# How much does misalignment change the critical area of two facing wires?

Two parallel wires of equal length $L$ face each other across a gap $s$. A conducting disc of diameter $x$ lands on the layer and shorts them if it touches both. The critical area $A$ is the area of the set of disc centres that give a short. For wires whose ends line up, and for $s<x\le 2s$,

$$A_0=L(x-s)+\frac{x^2}{2}\arccos\frac{s}{x}-\frac{s}{2}\sqrt{x^2-s^2}.$$

The first term belongs to the facing length. The other two terms are the finite-length correction: half a lens at each end of the pair, one full lens in total.

The assumption examined here is the alignment. Let one wire be shifted along its length by $\delta$, with the gap and both lengths unchanged. The premises throughout are rectangular wires, circular discs, no other conductor in reach and $s<x\le 2s$.

## Where the alignment enters

Write $r=x/2$. Let $u$ run along the wires and $v$ across the gap. The facing edge of the lower wire is $0\le u\le L$ at $v=0$. The facing edge of the upper wire is $\delta\le u\le L+\delta$ at $v=s$.

A centre with $v<0$ is farther than $s\ge r$ from the upper wire, so it gives no short. The same argument excludes $v>s$. Every critical centre therefore lies between the two edge lines, and the nearest point of each wire lies on its facing edge. The wire widths drop out.

Now fix a row, that is, a value of $v$. The disc reaches both edge lines if $s-r\le v\le r$. In such a row it can extend past a wire end by

$$f_1=\sqrt{r^2-v^2},\qquad f_2=\sqrt{r^2-(s-v)^2}$$

for the lower and the upper wire. The centres that touch the lower wire fill $-f_1\le u\le L+f_1$. Those that touch the upper wire fill $\delta-f_2\le u\le L+\delta+f_2$. The common interval has the length

$$\ell(v)=L+\min(f_1,f_2+\delta)+\min(f_1,f_2-\delta).$$

With $\min(a,b)=\tfrac12(a+b-|a-b|)$ this becomes

$$\ell(v)=L+f_1+f_2-\max\big(|f_1-f_2|,\,|\delta|\big),$$

as long as the right-hand side is not negative.

This is the step at which alignment acts. For $\delta=0$ the row length is $L+2\min(f_1,f_2)$. Since $f_1$ is the smaller reach for $v>s/2$, and the two halves of the gap are mirror images,

$$A_0=L(x-s)+4\int_{s/2}^{r}\sqrt{r^2-v^2}\,dv,$$

and the integral gives the two lens terms of the opening formula.

## The area with an offset

Consider two discs of radius $r$ with centres at $(0,0)$ and $(\delta,s)$. In row $v$ they cover $-f_1\le u\le f_1$ and $\delta-f_2\le u\le\delta+f_2$. Their overlap in that row has the length

$$\min(f_1,f_2+\delta)+\min(f_1,f_2-\delta),$$

provided this is not negative. It is the same expression that follows $L$ in $\ell(v)$. The end contributions therefore still add up to one lens, now formed by circles whose centres are a distance

$$D=\sqrt{s^2+\delta^2}$$

apart.

The identification needs $f_1+f_2\ge|\delta|$ in every row. The sum $f_1+f_2$ is concave in $v$ and symmetric about $s/2$, so its smallest value lies at the two extreme rows. There one reach vanishes and the other equals $\sqrt{s(x-s)}$. Hence, for

$$|\delta|\le\sqrt{s(x-s)},$$

the critical area is

$$A_\delta=L(x-s)+\Lambda(D),\qquad \Lambda(D)=\frac{x^2}{2}\arccos\frac{D}{x}-\frac{D}{2}\sqrt{x^2-D^2}.$$

The term $L(x-s)$ keeps the full wire length $L$. The offset acts through the lens alone.

## The first correction

Differentiating the lens area gives

$$\frac{d\Lambda}{dD}=-\frac{x^2}{2\sqrt{x^2-D^2}}-\frac{\sqrt{x^2-D^2}}{2}+\frac{D^2}{2\sqrt{x^2-D^2}}=-\sqrt{x^2-D^2}.$$

Because $D^2=s^2+\delta^2$, the derivative with respect to $\delta^2$ is

$$\frac{d\Lambda}{d(\delta^2)}=-\frac{\sqrt{x^2-D^2}}{2D}.$$

At $\delta=0$ one has $D=s$, and the first correction follows:

$$\boxed{A_\delta-A_0\simeq-\frac{\delta^2}{2s}\sqrt{x^2-s^2}}$$

The next term of the series is

$$+\frac{\delta^4x^2}{8s^3\sqrt{x^2-s^2}}.$$

Three consequences follow.

- **There is no linear term.** A shift to the left and a shift to the right give the same area.
- **The wire length does not appear.** The absolute loss is the same for short and long wires, while the relative loss falls as $L$ grows.
- **The first correction is an upper bound on the loss.** The quantity $\sqrt{x^2-D^2}/(2D)$ decreases as $D$ grows, so the loss accumulates more slowly than its initial rate.

## Why the loss is quadratic

The row lengths show the mechanism. Let $g=f_1-f_2$. Compared with aligned wires, a row loses

$$\ell_0(v)-\ell_\delta(v)=\max(|g|,|\delta|)-|g|.$$

Rows with $|g|\ge|\delta|$ lose nothing: what the shift removes at one end it adds at the other. Losses occur in the band around mid-gap where $|g|<|\delta|$.

At mid-gap $g=0$, and its slope there is

$$\left.\frac{dg}{dv}\right|_{s/2}=-\frac{2s}{\sqrt{x^2-s^2}}.$$

To leading order the row loss, plotted against $v$, is a triangle of height $|\delta|$ and half-base $|\delta|\sqrt{x^2-s^2}/(2s)$. Its area is the boxed correction without the sign. Both the height and the base are proportional to the offset, hence the square.

This also settles a tempting shortcut. One might replace $L$ in the aligned formula by the facing overlap $L-|\delta|$. That removes $|\delta|$ from every row, a total of $|\delta|(x-s)$. The true row loss reaches $|\delta|$ at mid-gap and is smaller in every other row. For any nonzero offset in the stated range, the shortcut therefore overstates the loss.

## Size of the correction for bond-pad leads

Take two Al bond-pad leads 20 µm long at 5 µm spacing. The formulas use the geometry of the leads and no property of the metal. The offset is assumed to be 2 µm, and the disc diameter is first assumed to be 8 µm. The offset limit $\sqrt{s(x-s)}$ is then 3.87 µm, so the derivation applies.

| Quantity | Area (µm²) |
|---|---|
| Facing-length term $L(x-s)$ | 60 |
| Aligned lens $\Lambda(s)$ | 13.0 |
| Aligned critical area $A_0$ | 73.0 |
| Loss from the first correction | 2.50 |
| Loss from the full lens formula | 2.34 |
| Loss claimed by the overlap shortcut | 6 |

The first correction amounts to 3.42 % of the aligned critical area. Measured against the lens, it is 19.1 %. The offset thus matters more to the finite-length term than to the total.

The offset $\delta$ is varied in the plot at a fixed gap $s=$ 5 µm and disc diameter $x=$ 8 µm, with the loss of critical area taken from the full lens formula, the first correction and the overlap shortcut. The first correction follows the full loss closely at small offsets and rises above it as the offset grows. The shortcut lies above both at every nonzero offset shown.

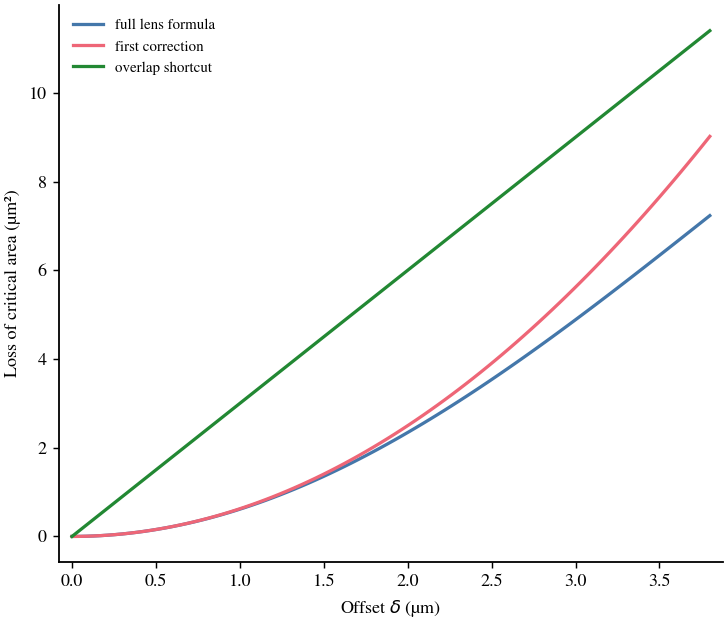

The same comparison at two further assumed diameters, with the same offset, gives:

| $x$ (µm) | $A_0$ (µm²) | First correction, loss (µm²) | Full loss (µm²) | First correction / $A_0$ (%) |
|---|---|---|---|---|
| 6 | 22.3 | 1.33 | 1.15 | 5.96 |
| 8 | 73.0 | 2.50 | 2.34 | 3.42 |
| 10 | 131 | 3.46 | 3.29 | 2.65 |

Across these three diameters the absolute loss rises with disc size, while its share of the critical area falls.

## Averaging over disc sizes

A yield estimate needs the critical area averaged over the defect sizes. Assume a model density proportional to $x^{-3}$ between $a=$ 6 µm and $b=$ 10 µm, and zero outside:

$$p(x)=\frac{2a^2b^2}{b^2-a^2}\,\frac{1}{x^3}.$$

The offset condition holds at the lower limit $a$, and therefore over the whole range. Averaging the first correction gives the mean loss

$$\langle A_0-A_\delta\rangle\simeq\frac{\delta^2a^2b^2}{s(b^2-a^2)}\,\big[G(b)-G(a)\big],$$

$$G(x)=\frac{1}{2s}\arccos\frac{s}{x}-\frac{\sqrt{x^2-s^2}}{2x^2},$$

where $G'(x)=\sqrt{x^2-s^2}/x^3$.

For the leads this mean loss is 2.20 µm². The mean aligned area $\int_a^b A_0\,p\,dx$ is 60.7 µm². The ratio is 3.62 %. Averaging the full lens formula instead gives a mean loss of 2.04 µm², or 3.36 %.

If disc centres are uniformly distributed with a density independent of size, the expected number of shorts is that density times the mean critical area. The last percentage is then also the relative drop in expected shorts caused by the offset, within this size model.

## An offset budget

The upper bound can be turned into a layout tolerance. To keep the loss at a given diameter within a fraction $\varepsilon$ of $A_0$, it suffices that

$$|\delta|\le\sqrt{\frac{2s\,\varepsilon A_0}{\sqrt{x^2-s^2}}},$$

provided this value also respects $|\delta|\le\sqrt{s(x-s)}$. For $\varepsilon=$ 1 % and the 8 µm disc, the permitted offset is 1.08 µm. Within that offset, the aligned formula overstates the critical area by at most the chosen fraction of $A_0$.